# Appendix: How ratio estimates respond to a changed premise

## A.1 Model and conventions

Adatoms occupy a square array of adsorption sites on a wiring-metal surface, at most one per site. This is a model system: each pair of occupied neighbouring sites contributes the energy $-w$, with an assumed attraction $w=60$ meV. With occupation numbers $n_i=(1+s_i)/2$ and $s_i=\pm1$,

$$-w\,n_in_j=-\frac w4\,(1+s_i+s_j+s_is_j),$$

so the pair coupling is $J=w/4$. Each site has four neighbours, and the terms linear in $s_i$ cancel at the chemical potential $\mu=-2w$. The model is then the square Ising model in zero field. Its high-temperature variable is

$$v=\tanh\frac{w}{4k_BT}.$$

In the disordered phase at half coverage, the sum of the coverage correlations over all sites is $\chi/4$, where $\chi=\sum_j\langle s_0s_j\rangle$ has the expansion

$$\chi=1+4v+12v^2+36v^3+100v^4+276v^5+740v^6+\dots$$

The coefficients are $a_n$ and their ratios $r_n=a_n/a_{n-1}$. Duality maps $v$ to $(1-v)/(1+v)$. With a single transition, the critical point is the fixed point $v^2+2v-1=0$, hence $v_c=\sqrt2-1=0.4142$. The model therefore orders at $T_c=w/(4k_B\,\mathrm{artanh}\,v_c)=395$ K. The exponents taken as premises are $\gamma=7/4$ and $\alpha=0$, the latter with a logarithm.

## A.2 The ratio formula

Let $x=v/v_c$. The premise is the form

$$\chi=A(1-x)^{-\gamma}\,[1+e(1-x)]+B(1+x)\ln(1+x)+h(x).$$

The second term is the antiferromagnetic singularity of the bipartite lattice. The coefficients of $h$, relative to the leading ones, are taken to be $O(n^{-2})$, with an alternating part smaller than that of the $B$ term.

The coefficient of $x^n$ in $(1-x)^{-\gamma}$ is $\Gamma(n+\gamma)/[\Gamma(\gamma)\,n!]$. Two successive ones have the ratio $(n+\gamma-1)/n$. The $e$ term changes $a_n$ by a relative amount of order $1/n$, and therefore changes the ratio at order $1/n^2$. Hence

$$r_n=\frac1{v_c}\left[1+\frac{\gamma-1}{n}+O(n^{-2})\right].$$

For $n\ge2$ the coefficient of $x^n$ in $(1+x)\ln(1+x)$ is $(-1)^n/[n(n-1)]$. Relative to the leading coefficient, which grows as $n^{\gamma-1}$, it is $b(-1)^n n^{-11/4}$ at large $n$, with $b=B\,\Gamma(\gamma)/A$. For a singularity $(1+x)^{1-\alpha}$ with non-integer $\alpha$, the same comparison gives the power $n^{\alpha-\gamma-1}$. In a ratio, numerator and denominator carry opposite signs of this term, so its leading contribution to the bracket is $2b(-1)^n n^{-11/4}$.

Dropping the corrections gives three estimators:

- with $v_c$ imposed, $\gamma_n=1+n(v_cr_n-1)$;
- with $\gamma$ imposed, $v_n=(n+\gamma-1)/(n\,r_n)$;
- with neither imposed, $\mu_n=n\,r_n-(n-1)\,r_{n-1}$ for $1/v_c$, and $\hat\gamma_n=n\,r_n/\mu_n-n+1$.

The unchanged premises give the following values.

| $n$ | $r_n$ | $\gamma_n$ | $v_n$ |
|---|---|---|---|
| 3 | 3.000 | 1.728 | 0.4167 |
| 4 | 2.778 | 1.602 | 0.4275 |
| 5 | 2.760 | 1.716 | 0.4167 |
| 6 | 2.681 | 1.663 | 0.4196 |

## A.3 The question

One premise is changed at a time, and the others stay as above. In which direction, and how far, does the result move when

1. the imposed $v_c$ is raised by the fraction $\delta=0.01$;
2. the imposed exponent is lowered from $7/4$ to the mean-field value 1;
3. the last coefficient, 740, is raised by one;
4. the attraction becomes a repulsion of equal strength;
5. the series is rewritten in a variable that moves the antiferromagnetic singularity away?

## A.4 Answers

### Change 1: a larger imposed critical point

**Reasoning.** A larger $v_c$ means a smaller asymptotic ratio $1/v_c$. The measured ratio then exceeds it by more, and this excess is read as a larger exponent. Since the excess is multiplied by $n$, the response grows with the order.

**Calculation.** The estimator is linear in $v_c$, so

$$\Delta\gamma_n=n\,r_nv_c\,\delta=(n+\gamma_n-1)\,\delta .$$

At $n=6$ this is $+0.0666$, which moves the estimate from 1.663 to 1.730. The same formula gives the fractional increase of $v_c$ that would bring $\gamma_6$ to $7/4$: it is 1.30%. This equals the fraction by which $v_6$ exceeds $v_c$, because the first two estimators solve the same equation for different unknowns.

### Change 2: a mean-field exponent

**Reasoning.** With $\gamma=1$ the factor $1+(\gamma-1)/n$ becomes one. The whole ratio must then be attributed to $1/v_c$, so the estimated $v_c$ falls. Because $T=w/(4k_B\,\mathrm{artanh}\,v)$ decreases with $v$, the estimated ordering temperature rises.

**Calculation.** The estimator changes from $(n+3/4)/(n\,r_n)$ to $1/r_n$, a relative change of

$$\frac{\Delta v_n}{v_n}=-\frac{3/4}{n+3/4}.$$

At $n=6$ this is $-11.1$%, and $v_6$ goes from 0.4196 to 0.3730. For the model surface, the estimated ordering temperature rises from 389 K to 444 K. The relative change of $v_n$ falls as $1/n$ at large $n$, so a wrong exponent still leads to the right critical point in the limit. In change 1, by contrast, a wrong critical point drives the exponent estimate away linearly in $n$.

### Change 3: one more unit in the last coefficient

**Reasoning.** Raising $a_6$ raises $r_6$ and leaves the earlier ratios alone. If $v_c$ is imposed, a higher ratio means a larger excess and a larger exponent. If $v_c$ is free, the exponent is read from the decline of the ratios between $n=5$ and $n=6$. The higher $r_6$ makes this decline flatter, so the exponent falls. The two estimators respond with opposite signs.

**Calculation.** The ratio changes by $\Delta r_6=1/a_5$. With $v_c$ imposed,

$$\Delta\gamma_6=\frac{6v_c}{a_5}=+0.00900.$$

With $v_c$ free, differentiation at fixed $r_{n-1}$, where $\partial\mu_n/\partial r_n=n$, gives

$$\frac{\partial\hat\gamma_n}{\partial r_n}=\frac n{\mu_n}-\frac{n^2r_n}{\mu_n^2}=-\frac{n}{\mu_n}\,(n+\hat\gamma_n-2).$$

To first order, $\hat\gamma_6$ changes by $-0.0574$. Full recalculation takes it from 2.034 to 1.977, a change of $-0.0568$. Per unit of $a_6$, the free estimate moves 6.3 times as far as the biased one.

### Change 4: repulsion instead of attraction

**Reasoning.** Reversing $w$, with $\mu=-2w$ reversed as well to keep half coverage, replaces $v$ by $-v$. Every odd term changes sign, and all ratios become $-r_n$. The ratio method now finds its dominant singularity at negative $|v|/v_c$, outside the physical range of the repulsive system. At the physical point $|v|=v_c$ lies the weak singularity, so the ordering temperature is unchanged. There the $A$ term has the finite factor $2^{-\gamma}(1+2e)$, and the $B$ term tends to zero. These two terms no longer produce a diverging uniform coverage fluctuation. Above the transition, the leading effect on $\chi$ is negative and equals $-8|v|$, since occupied neighbours now avoid each other.

**Calculation.** At 900 K the model has $|v|=0.191$, and the leading estimate is $\Delta\chi=-1.53$. Through sixth order the change is

$$\Delta\chi=-2\,(a_1|v|+a_3|v|^3+a_5|v|^5)=−2.17.$$

The sixth-order sum falls from 2.69 to 0.522.

### Change 5: a new expansion variable

**Reasoning.** Let

$$y=\frac{3x/2}{1+x/2},\qquad x=\frac{2y}{3-y}.$$

The point $x=1$ stays at $y=1$, while $x=-1$ moves to $y=-3$. Since $1+x=(3+y)/(3-y)$, the coefficients of the $B$ term now fall as $3^{-n}$, apart from powers and logarithms of $n$. The odd-even alternation must shrink.

The exponent is unchanged, but its estimate at finite order shifts. From $1-x=(1-y)/(1-y/3)$ and $1-y/3=\tfrac23[1+\tfrac12(1-y)]$,

$$(1-x)^{-\gamma}=\left(\tfrac23\right)^{\gamma}(1-y)^{-\gamma}\left[1+\frac{\gamma}{2}(1-y)+\dots\right].$$

The coefficient of $y^n$ in $(1-y)^{1-\gamma}$ is $(\gamma-1)/(n+\gamma-1)$ times that in $(1-y)^{-\gamma}$. The correction thus multiplies the $n$th coefficient by $1+\gamma(\gamma-1)/(2n)$ to leading order. Its change from $n-1$ to $n$ lowers the ratio, and for a pure power

$$\Delta\gamma_n\simeq-\frac{\gamma(\gamma-1)}{2n}.$$

**Calculation.** Expanding $x^m=(2y/3)^m(1-y/3)^{-m}$ gives the new coefficients

$$c_n=\sum_{m=1}^{n}\binom{n-1}{m-1}a_m\left(\frac{2v_c}{3}\right)^m\left(\frac13\right)^{n-m}.$$

The critical point is now at $y=1$, so the estimates are $1+n(c_n/c_{n-1}-1)$. For $n=4,5,6$ they are 1.522, 1.556 and 1.582, which rise steadily. The second difference $\gamma_6-2\gamma_5+\gamma_4$, a measure of alternation, goes from $-0.166$ to $-0.00910$.

The mean of the estimates at $n=5$ and $n=6$ changes by $-0.121$. The pure-power formula, averaged over the same orders, predicts $-0.120$. The new variable removes the alternation but moves the sixth-order estimate farther from $7/4$.

The order $n$ is varied in the figure, which shows the exponent estimates from both series with $v_c$ imposed at 0.4142. The estimates from the series in $x$ alternate below $7/4$, while those from the series in $y$ rise steadily. The curve is the pure-power estimate $7/4-\gamma(\gamma-1)/(2n)$ with $\gamma=7/4$; the estimates in $y$ lie below it but follow its rise.

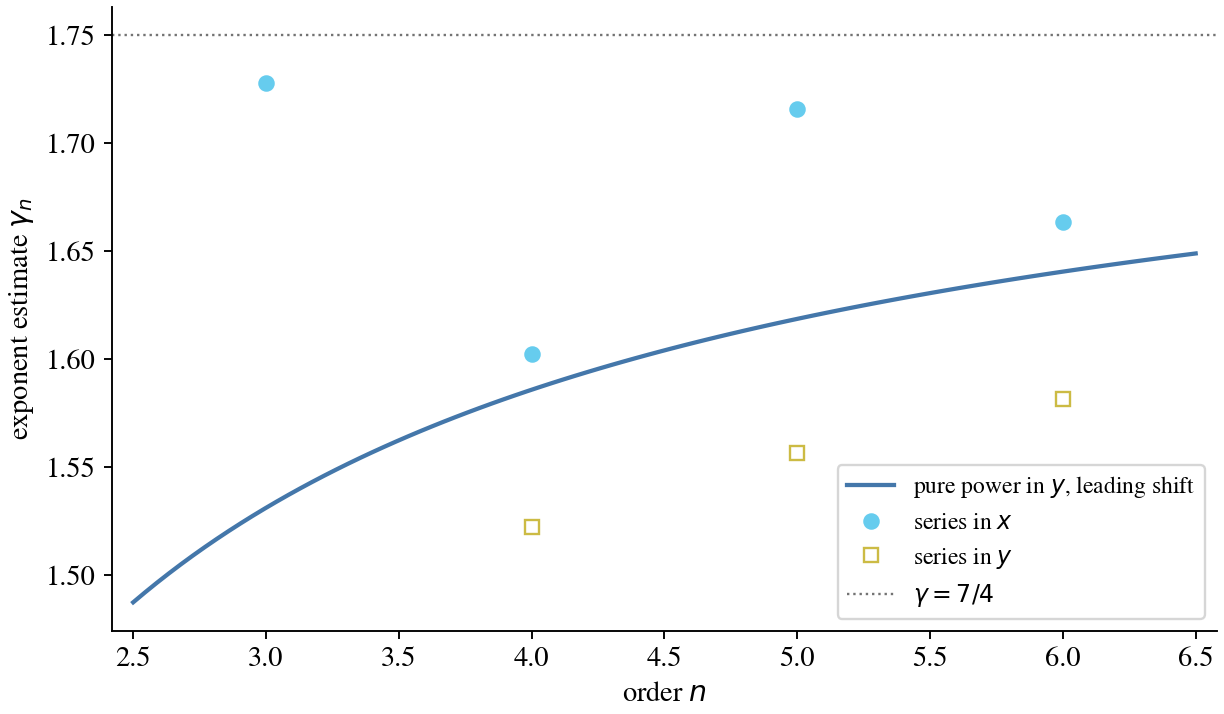

## A.5 Summary of responses

| Change | Quantity | Response |
|---|---|---|
| $v_c$ raised by the fraction 0.01 | $\gamma_6$ | $+0.0666$ |
| $\gamma$ from $7/4$ to 1 | $v_6$ | $-11.1$% |
| $a_6$ raised by one, $v_c$ imposed | $\gamma_6$ | $+0.00900$ |
| $a_6$ raised by one, $v_c$ free | $\hat\gamma_6$ | $-0.0568$ |
| Attraction to repulsion at 900 K | $\chi$ through sixth order | $-2.17$ |
| Variable $x$ to $y$ | mean of $\gamma_5$ and $\gamma_6$ | $-0.121$ |